\section*{Does the ceiling on the middle charge state survive a fluctuating potential?}

\textbf{Question.} A defect has three successive charge states with degeneracies $g_1,g_2,g_3$ and effective correlation energy $U$. I can show that the fraction in the middle state never exceeds
\begin{equation}
P=\frac{1}{1+\dfrac{2\sqrt{g_1g_3}}{g_2}\,e^{-U/2kT}} ,
\label{eq:bound}
\end{equation}
and that this value is reached when the two outer populations are equal. Lowering $U$ lowers $P$. For comparison I want to apply the formula to a model of a positive-$U$ vacancy in germanium at 300 K, with an assumed $U$ of 0.1 eV and assumed degeneracies $g_1$ = 1, $g_2$ = 2 and $g_3$ = 1.

My model crystal also contains ionised impurities at random positions: an assumed 1.1 × 10¹⁶ cm$^{-3}$ of acceptors and an assumed 9 × 10¹⁵ cm$^{-3}$ of donors, all singly charged. Different vacancies therefore sit at different electrostatic potentials, while my derivation used one potential for all of them. Where exactly did I use that, and how much does it change the maximum?

\bigskip
\textbf{Answer.} The ceiling survives, but it is no longer reached. If the electron potential energy varies from vacancy to vacancy with a small standard deviation $\sigma$, the highest middle-state fraction of the whole sample is
\begin{equation}
F_{\max}\simeq P-\frac12\left(\frac{\sigma}{kT}\right)^2P(1-P).
\label{eq:answer}
\end{equation}
In your model this correction lowers the maximum from 0.8737 by 0.0088. The derivation follows.

\subsection*{The bound for one vacancy}

Number the states so that each step adds one electron: state 1 has charge $q+1$, state 2 has charge $q$ and state 3 has charge $q-1$, in units of the elementary charge $e>0$. Let $\mu$ be the Fermi level and $\varphi$ the electrostatic potential at the vacancy, and write $V=e\varphi$. The energy of state $j$, with charge $q_j$, is
\begin{equation}
E_j=E_j^0+q_j(\mu+V).
\end{equation}
The correlation energy is defined by
\begin{equation}
U=E_1+E_3-2E_2 ,
\end{equation}
so positive $U$ favours the middle state. Since $q_1+q_3-2q_2=0$, both $\mu$ and $V$ drop out of $U$.

In thermal equilibrium the populations $p_j$ are proportional to $g_je^{-E_j/kT}$. Hence
\begin{equation}
\frac{p_1p_3}{p_2^2}=s^2,\qquad
s=\frac{\sqrt{g_1g_3}}{g_2}\,e^{-U/2kT}.
\label{eq:mass}
\end{equation}
The inequality between arithmetic and geometric means gives $p_1+p_3\ge 2\sqrt{p_1p_3}=2sp_2$. Together with $p_1+p_2+p_3=1$ this yields $p_2\le 1/(1+2s)=P$, with equality when $p_1=p_3$.

The dependence on the potential becomes explicit through the variable
\begin{equation}
x=\frac{\mu+V-\mu_0}{kT},\qquad
\mu_0=\frac{E_3^0-E_1^0}{2}-\frac{kT}{2}\ln\frac{g_3}{g_1}.
\label{eq:x}
\end{equation}
The weights of states 1 and 3 relative to state 2 are then $se^{-x}$ and $se^{x}$, so that
\begin{equation}
p_2=f(x)=\frac{1}{1+2s\cosh x},\qquad p_1=se^{-x}f(x),\qquad p_3=se^{x}f(x).
\label{eq:f}
\end{equation}
The outer populations are equal at $x=0$, where $f(0)=P$.

\subsection*{Where the common potential enters}

Everything so far concerns one vacancy at one value of $V$. The fractions of a sample are averages over its vacancies, $\langle p_j\rangle$. Your derivation used the common potential when it read equation~\eqref{eq:mass} as a relation between sample fractions. If $V$ varies, the Cauchy--Schwarz inequality replaces that relation by
\begin{equation}
\langle p_1\rangle\langle p_3\rangle\ \ge\ \left\langle\sqrt{p_1p_3}\right\rangle^2=s^2\langle p_2\rangle^2 .
\label{eq:cs}
\end{equation}

Two consequences follow.
\begin{itemize}
\item The ceiling stands. Each vacancy obeys $p_2\le P$, so the average obeys $\langle p_2\rangle\le P$ for any distribution of $V$.
\item The condition for reaching it changes. The average equals $P$ when $p_1=p_3$ at every vacancy, apart from a set of zero weight. Equality of the averages $\langle p_1\rangle$ and $\langle p_3\rangle$ does not suffice, because vacancies with $x>0$ and vacancies with $x<0$ can balance each other while each of them lies below the peak of $f$.
\end{itemize}

\subsection*{The first correction}

To obtain the size of the loss, I use these premises:
\begin{enumerate}
\item The vacancies are frozen in, and their positions are independent of the potential. Each value of $V$ is then weighted by its share of the crystal volume.
\item All vacancies share one Fermi level, one temperature and one value of $U$.
\item $V$ has a Gaussian distribution with standard deviation $\sigma$. Its mean is absorbed in $\mu$.
\end{enumerate}

With $m=(\mu-\mu_0)/kT$ and $G$ the Gaussian density of $\xi=V/kT$, the sample fraction is
\begin{equation}
F(m)=\int_{-\infty}^{\infty}f(m+\xi)\,G(\xi)\,d\xi .
\end{equation}

First, the best Fermi level has to be located. Substitute $u=m+\xi$, differentiate with respect to $m$, and integrate by parts. Because $f'$ is odd and $G$ is even, the two half-lines combine to
\begin{equation}
F'(m)=\int_0^\infty f'(u)\,\bigl[G(u-m)-G(u+m)\bigr]\,du .
\end{equation}
For $m>0$ and $u>0$ we have $|u-m|<u+m$, so the bracket is positive, while $f'(u)<0$. Thus $F$ falls for $m>0$, and by symmetry it rises for $m<0$. The maximum stays at $\mu=\mu_0$, where $\langle p_1\rangle=\langle p_3\rangle$ still holds.

Second, expand $f$ about zero. Two derivatives of equation~\eqref{eq:f} give
\begin{equation}
f''(0)=-\frac{2s}{(1+2s)^2}=-P(1-P),
\end{equation}
and two more give
\begin{equation}
f''''(0)=P(1-P)(5-6P).
\end{equation}
Write $w=(\sigma/kT)^2$. The Gaussian moments are $\langle\xi^2\rangle=w$ and $\langle\xi^4\rangle=3w^2$, and the odd moments vanish. Therefore
\begin{equation}
F_{\max}=P-\frac{w}{2}\,P(1-P)+\frac{w^2}{8}\,P(1-P)(5-6P)+O(w^3).
\label{eq:series}
\end{equation}
The term linear in $w$ is the correction quoted in equation~\eqref{eq:answer}. Since $P(1-P)\le 1/4$, its magnitude is at most $w/8$, whatever the value of $U$.

\subsection*{The width of the potential in the germanium model}

The ionised impurities have total density $N=N_A+N_D$, and neutrality fixes the hole density at $n=N_A-N_D$. I assume that the vacancies are too dilute to alter this balance, that minority carriers contribute nothing to the screening, and that $\mu_0$ coincides with the Fermi level set by $n$. For nondegenerate holes and linearised screening, the screening length is
\begin{equation}
\lambda=\sqrt{\frac{\varepsilon_r\varepsilon_0kT}{e^2n}} .
\label{eq:debye}
\end{equation}
A single impurity at distance $r$ contributes
\begin{equation}
\pm v(r)=\pm\frac{e^2}{4\pi\varepsilon_r\varepsilon_0}\,\frac{e^{-r/\lambda}}{r}
\end{equation}
to $V$, with the upper sign for donors. For independent, uniformly distributed positions, Campbell's theorem gives the variance of the sum. Both signs of charge add to it:
\begin{equation}
\sigma^2=N\int_0^\infty v(r)^2\,4\pi r^2\,dr
=2\pi N\lambda\left(\frac{e^2}{4\pi\varepsilon_r\varepsilon_0}\right)^2 .
\label{eq:sigma}
\end{equation}
The Gaussian of premise 3 is given this variance; its shape remains a premise of the model. Eliminating the permittivity with equation~\eqref{eq:debye} leaves
\begin{equation}
w=\left(\frac{\sigma}{kT}\right)^2=\frac{N}{8\pi n^2\lambda^3}.
\end{equation}
Since $\lambda^3\propto (T/n)^{3/2}$ at fixed permittivity, $w$ scales as $N\,n^{-1/2}\,T^{-3/2}$. At a given hole density, more compensation means a larger $N$ and a proportionally larger correction.

The static dielectric constant of germanium is 16.2 at 300 K (compiled value, Ioffe Institute). With your densities, $N$ is 2.0 × 10¹⁶ cm$^{-3}$ and $n$ is 2.0 × 10¹⁵ cm$^{-3}$. The screening length is then 108 nm, and the standard deviation $\sigma$ is 10.3 meV. Against a thermal energy of 25.9 meV this gives $w$ = 0.160.

\subsection*{The size of the correction, for both signs of $U$}

The table sets your positive-$U$ vacancy beside a hypothetical negative-$U$ partner. The partner has the same $|U|$, the same degeneracies and the same potential fluctuations. The row ``full average'' is the Gaussian integral $F(0)$ evaluated numerically, without the expansion.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $U>0$ & $U<0$ \\
\hline
Ceiling $P$ & 0.8737 & 0.1263 \\
First correction, $\frac{w}{2}P(1-P)$, subtracted & 0.00882 & 0.00882 \\
Full average $F_{\max}$ & 0.8648 & 0.1187 \\
Full drop $P-F_{\max}$ & 0.00889 & 0.00762 \\
Full drop relative to $P$, in percent & 1.0 & 6.0 \\
\hline
\end{tabular}
\end{center}

The first corrections in the two columns are equal, and this follows from the degeneracies. For $g_2^2=4g_1g_3$ the ceiling is $P=1/(1+e^{-U/2kT})$, so reversing the sign of $U$ turns $P$ into $1-P$ and leaves $P(1-P)$ unchanged. The relative first correction, $\frac{w}{2}(1-P)$, does change: it is larger for the negative-$U$ partner, whose middle state is the rare one.

The next term in equation~\eqref{eq:series} separates the full drops. It changes sign at $P=5/6$. Your positive-$U$ vacancy lies above that value, and its full drop is slightly larger than the first correction. The negative-$U$ partner lies below it, and its full drop is smaller than the first correction.

The full drop for $U>0$ stays close to the first correction all the way to $\sigma=kT$, while the full drop for $U<0$ falls further and further below it. Both are plotted against $\sigma/kT$ at 300 K, with $|U|$ = 0.1 eV and the degeneracies of your model held fixed. The vertical line marks the germanium model, at $\sigma/kT$ = 0.40.

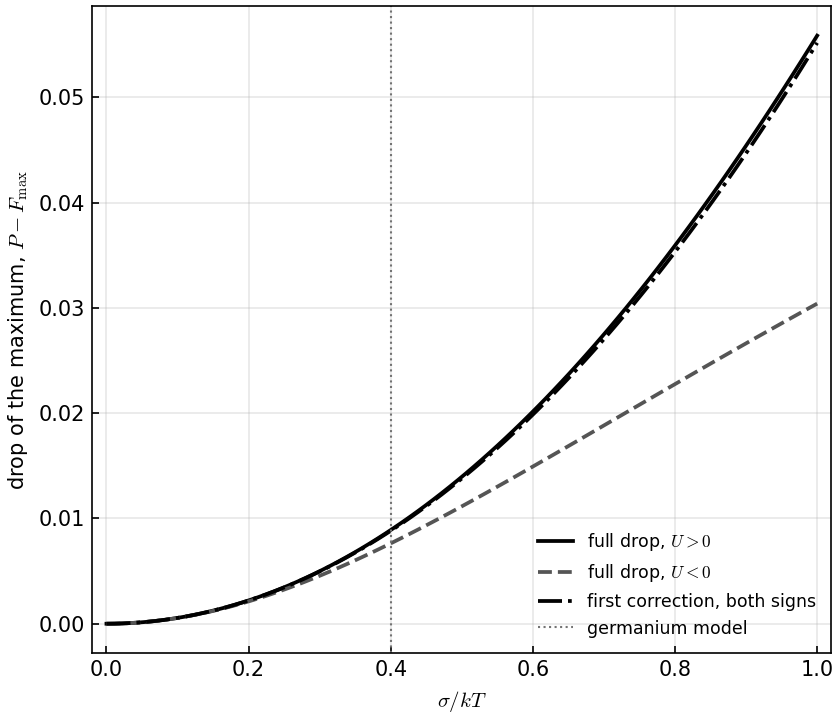

\subsection*{What this does to a value of $U$ read from the maximum}

Suppose the peak fraction $F_{\max}$ of a sample is known and equation~\eqref{eq:bound} is solved for the correlation energy as if the potential were uniform. The result is an apparent value
\begin{equation}
U_{\mathrm{app}}=2kT\ln\left[\frac{2\sqrt{g_1g_3}}{g_2}\,\frac{F_{\max}}{1-F_{\max}}\right].
\end{equation}
Because $dP/dU=P(1-P)/(2kT)$, a small change $\delta P$ in the peak corresponds to a change $2kT\,\delta P/[P(1-P)]$ in $U$. Inserting the first correction cancels the factor $P(1-P)$:
\begin{equation}
U_{\mathrm{app}}\simeq U-\frac{\sigma^2}{kT}.
\label{eq:uapp}
\end{equation}
To this order the shift depends neither on $U$ nor on the degeneracies. It is downward for both signs of $U$, so a positive-$U$ defect appears less positive and a negative-$U$ defect more negative.

For your model, equation~\eqref{eq:uapp} gives a downward shift of 4.13 meV. Using the full average instead gives 4.05 meV for the positive-$U$ vacancy and 3.67 meV for its negative-$U$ partner. These figures belong to the assumed $U$, degeneracies and impurity densities; another choice of densities enters the first-order results through $\sigma$ alone.